Static, transverse and piezoelectric charges in the bond orbital model

1. Premises and conventions

I take a zinc blende crystal with cubic lattice constant a, bond length d = √3 a/4 and volume Ω = a³/4 per cation–anion pair. A cation sits at the origin, and the vectors from it to its four anion neighbours are bᵢ = d tᵢ, with

t₁ = (1, 1, 1)/√3, t₂ = (1, −1, −1)/√3, t₃ = (−1, 1, −1)/√3, t₄ = (−1, −1, 1)/√3.

Inserting these components gives, for any vector v and with sums over the four bonds,

Σ tᵢ = 0, Σ tᵢ (tᵢ·v) = (4/3) v, t_iy t_iz = t_ix/√3. (1)

I use SI units and quote effective charges for the cation, in units of the elementary charge e > 0. The cation core carries 4 − ΔZ and the anion core 4 + ΔZ, so ΔZ is the anion's column number minus four. My premises are these.

(a) Each atom has four sp³ hybrids, one per bond, and all hybrids are orthonormal. I keep the coupling between the two hybrids of a bond and drop all others. Each bond holds two electrons in its lower level.

(b) The cation hybrid lies 2V₃ above the anion hybrid, with V₃ > 0 unchanged by any distortion.

(c) The coupling within a bond is −V₂, where V₂ > 0 depends on the length of that bond alone and varies as d⁻².

(d) The position operator is diagonal in the hybrids, and each hybrid is centred on its own nucleus. With γ defined as the distance between the two hybrid centres divided by the bond length, this is γ = 1.

(e) The electrons follow the nuclei adiabatically. The distortions that define the charges are the same in every cell, are taken to first order, and occur at zero macroscopic electric field.

2. The polarity of one bond

I measure energy from the mean of the two hybrid levels. The amplitudes c₊ on the cation and c₋ on the anion then obey

V₃ c₊ − V₂ c₋ = w c₊, −V₂ c₊ − V₃ c₋ = w c₋. (2)

The determinant vanishes at the energies w = ±W, with W = √(V₂² + V₃²). For the lower level the first equation gives (W + V₃) c₊ = V₂ c₋. Squaring it and using V₂² = (W − V₃)(W + V₃), I get c₊²/c₋² = (W − V₃)/(W + V₃). Normalisation then gives

c₊² = (1 − α_p)/2, c₋² = (1 + α_p)/2, α_p = V₃/W. (3)

This defines the polarity α_p, which lies between 0 and 1. To find how it changes with bond length I write ln α_p = ln V₃ − ½ ln(V₂² + V₃²). By (b) the first term is constant, and by (c) ∂ln V₂/∂ln d = −2. Hence ∂ln α_p/∂ln d = 2V₂²/W², and since V₂²/W² = 1 − α_p²,

∂α_p/∂ln d = 2α_p(1 − α_p²). (4)

3. The static charge

I define Z* as the core charge of the cation minus the number of electrons in its hybrids. By (3), each of the four bonds puts 2c₊² = 1 − α_p electrons there, so

Z* = (4 − ΔZ) − 4(1 − α_p) = 4α_p − ΔZ. (5)

The same count on the anion gives (4 + ΔZ) − 4(1 + α_p) = −Z*, so each pair is neutral.

4. The dipole of a distorted cell

I divide the crystal into neutral units by assigning to each bond its two electrons and a quarter of each of its two cores. By (d), bond i then consists of a charge qᵢ at the cation and −qᵢ at the anion. With α_p,i its polarity, its charge and dipole are

qᵢ = (4 − ΔZ)/4 − (1 − α_p,i) = α_p,i − ΔZ/4, mᵢ = −e qᵢ bᵢ. (6)

The minus sign arises because bᵢ points from the charge qᵢ to the charge −qᵢ.

By (a) no electron passes from one bond to another, so the change of these dipoles accounts for all the charge that moves. Every bond belongs to one cation, which makes the dipole per pair M = Σ mᵢ and the polarization P = M/Ω. In the undistorted crystal M = 0 by (1). A change of Ω therefore does not enter at first order, and δP = δM/Ω.

Now let each bond vector change by δbᵢ. Its length changes by δdᵢ = tᵢ·δbᵢ, and by (4) its charge changes by δqᵢ = 2α_p(1 − α_p²) δdᵢ/d. I insert this in δmᵢ = −e(qᵢ δbᵢ + d tᵢ δqᵢ), use the undistorted value qᵢ = Z*/4, and sum:

δM = −e [(Z*/4) Σ δbᵢ + (3K/4) Σ tᵢ δdᵢ], K = (8/3) α_p(1 − α_p²). (7)

The first term is the motion of fixed charges. The second is the transfer of electrons along bonds whose length changes.

5. The transverse charge

I displace the cation sublattice by u relative to the anions, without strain, and define e_T* by δM = e e_T* u. Here δbᵢ = −u and δdᵢ = −tᵢ·u. Thus Σ δbᵢ = −4u, and (1) gives Σ tᵢ δdᵢ = −(4/3)u. Equation (7) becomes δM = e(Z* + K)u for any direction of u, so

e_T* = Z* + (8/3) α_p(1 − α_p²) = −ΔZ + (20/3) α_p − (8/3) α_p³. (8)

The sign of K follows from (4). Bonds ahead of the moving cation shorten, lose polarity and return electrons to it, while bonds behind it lengthen and pass electrons to their anions. Both transfers move electrons against u, so they add to the dipole of a positive charge moving along u.

6. The piezoelectric charge

I apply an engineering shear strain η, which moves the point (x, y, z) by (0, ηz/2, ηy/2), and let the cation sublattice shift by a further u. This strain preserves the twofold rotation about the x axis, which reverses y and z components, so the induced shift lies along the unit vector x̂. Writing it as u x̂, I have

δbᵢ = (ηd/2)(0, t_iz, t_iy) − u x̂.

Taking the scalar product with tᵢ, and using the last relation of (1) with d/√3 = a/4,

δdᵢ = ηd t_iy t_iz − u t_ix = t_ix (ηa/4 − u). (9)

I define the Kleinman parameter ζ by u = ζηa/4 and treat it as an input. At ζ = 0 the atoms follow the macroscopic strain, and at ζ = 1 the shift restores all four bond lengths. For ζ ≠ 0 the bracket in (9) equals u(1 − ζ)/ζ.

The strain part of Σ δbᵢ vanishes because Σ tᵢ = 0, which leaves Σ δbᵢ = −4u x̂. From (1) and (9), Σ tᵢ δdᵢ = (4/3) u x̂ (1 − ζ)/ζ. I define e_P* as the charge that gives the whole dipole when carried through the internal shift, δM = e e_P* u x̂. Equation (7) then yields

e_P* = Z* − (8/3) α_p(1 − α_p²)(1 − ζ)/ζ = e_T* − K/ζ. (10)

For 0 < ζ < 1 the transfer term is opposite in sign to that in (8), because the strain lengthens the bonds ahead of the cation by more than the shift shortens them.

The piezoelectric constant is defined by δP_x = e₁₄η. With u = ζηa/4 and Ω = a³/4, and for the orientation fixed in section 1,

e₁₄ = e ζ e_P*/a² = e(ζ e_T* − K)/a². (11)

Equations (5), (8) and (10) are the three charges under premises (a) to (e).

7. Hydrostatic pressure

I assume that the crystal stays in the zinc blende structure under a pressure p. All bonds then scale by one factor λ = d/d₀, where the subscript 0 marks zero pressure, and the results above hold at each λ with the polarity of the compressed bond. By (b) and (c), V₂/V₃ = λ⁻² √(1 − α₀²)/α₀, with α₀ the polarity at p = 0. Equation (3) becomes

α_p(λ) = α₀λ²/√(1 − α₀² + α₀²λ⁴). (12)

For the slopes I use (4) in the form ∂α_p/∂ln d = 3K/4. Since ∂Z*/∂α_p = 4 and ∂K/∂α_p = (8/3)(1 − 3α_p²),

∂Z*/∂ln d = 3K, ∂K/∂ln d = 2K(1 − 3α_p²), ∂e_T*/∂ln d = K(5 − 6α_p²). (13)

To convert length to pressure I assume a bulk modulus linear in pressure, B = −∂p/∂ln Ω = B₀ + B′p. As Ω ∝ λ³, this means ∂ln λ/∂p = −1/(3B), which integrates to

λ = (1 + B′p/B₀)^(−1/(3B′)). (14)

The chain rule applied to (13) gives

∂e_T*/∂p = −K(5 − 6α_p²)/(3B). (15)

Pressure therefore lowers e_T* when α_p² < 5/6 and raises it when α_p² > 5/6.

8. Fixing the polarity from the optical phonons

I take harmonic optical modes of long wavelength, with reduced mass μ, and treat their macroscopic field E electrostatically. The dipole e e_T* u has energy −e e_T* u·E, so the field exerts a force e e_T* E on the relative coordinate. With ε∞ the dielectric constant at fixed nuclei and ε₀ the vacuum permittivity,

μü = −μω_TO² u + e e_T* E, P = e e_T* u/Ω + ε₀(ε∞ − 1)E.

A transverse wave has E = 0 and frequency ω_TO. A longitudinal wave has ε₀E + P = 0, so E = −e e_T* u/(ε₀ε∞Ω). Inserting this field in the equation of motion gives

ω_LO² − ω_TO² = (e e_T*)²/(ε₀ε∞μΩ). (16)

The cubic in (8) rises from −ΔZ at α_p = 0 to a maximum at α_p² = 5/6, and then falls to 4 − ΔZ at α_p = 1. Any e_T* strictly between −ΔZ and 4 − ΔZ thus determines a single polarity.

9. Numerical illustration: InP under pressure

For InP, ΔZ = 1, and I take masses of 114.818 amu for In and 30.974 amu for P. I use the compiled values ε∞ = 9.6 (300 K; Rakita 2019) and LO and TO wavenumbers of 343.6 cm⁻¹ and 307 cm⁻¹ (Ioffe Institute; temperature not stated). I assign all three to the same zero-pressure state, with ω equal to 2πc times the wavenumber.

The remaining inputs are assumed model parameters: a = 0.59 nm at zero pressure, B₀ = 70 GPa, B′ = 4 and ζ = 0.6. The results below rest on them and belong to this model of InP.

Equation (16) gives |e_T*| = 2.41. The negative sign would put e_T* below −ΔZ, outside the range of (8), so I take the positive one. Solving (8) gives α₀ = 0.597, and hence Z* = 1.39 and K = 1.02. Equations (10) and (11) give e_P* = 0.704 and e₁₄ = 0.19 C/m².

The effective charges (5), (8) and (10) are plotted against the polarity for ΔZ = 1 and ζ = 0.6, with a vertical line at the InP value α₀ = 0.597. All three coincide at α_p = 0 and α_p = 1, where K vanishes. In between, the transfer of electrons along the bonds raises e_T* above Z* by K and lowers e_P* below Z* by K(1 − ζ)/ζ.

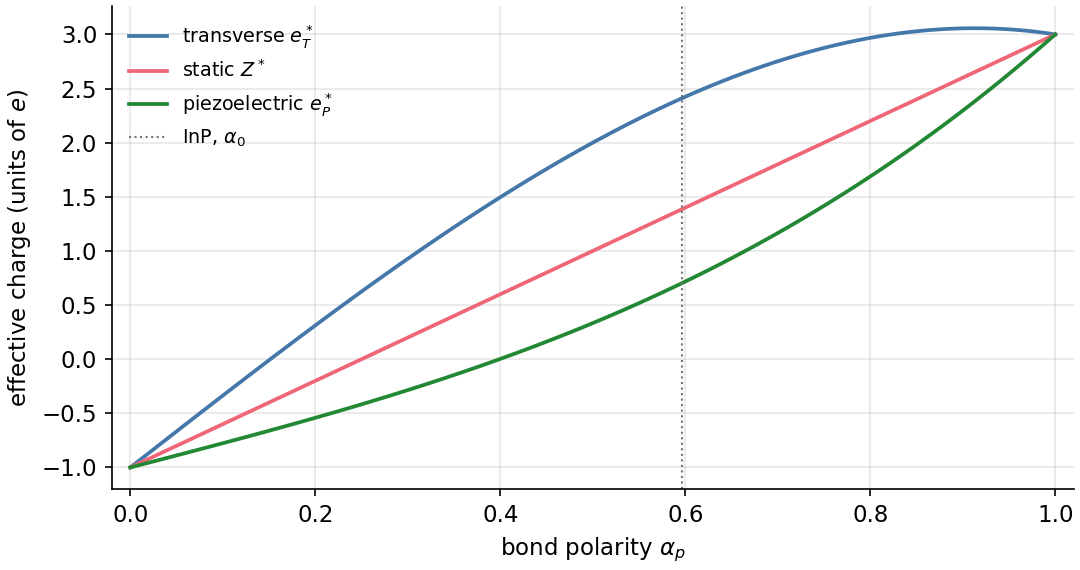

Equations (14), (12), (5) and (8), applied in that order, give the charges under compression:

p (GPa)    λ        α_p      Z*       K        e_T*
0          1        0.597    1.388    1.025    2.412
3          0.987    0.587    1.347    1.026    2.373
6          0.976    0.578    1.312    1.026    2.338
9          0.966    0.570    1.281    1.026    2.307

At zero pressure (13) gives ∂e_T*/∂ln d = 2.93, made up of 3.07 from the static charge and -0.14 from the transfer term. By (15) the initial pressure coefficient is ∂e_T*/∂p = −0.014 GPa⁻¹.

Between 0 and 9 GPa the polarity passes through 1/√3, where K has its maximum by (13), and K changes by less than one percent. Over this interval the model's transverse charge falls by 4.3 percent: it changes by -0.105, while the static charge changes by -0.106.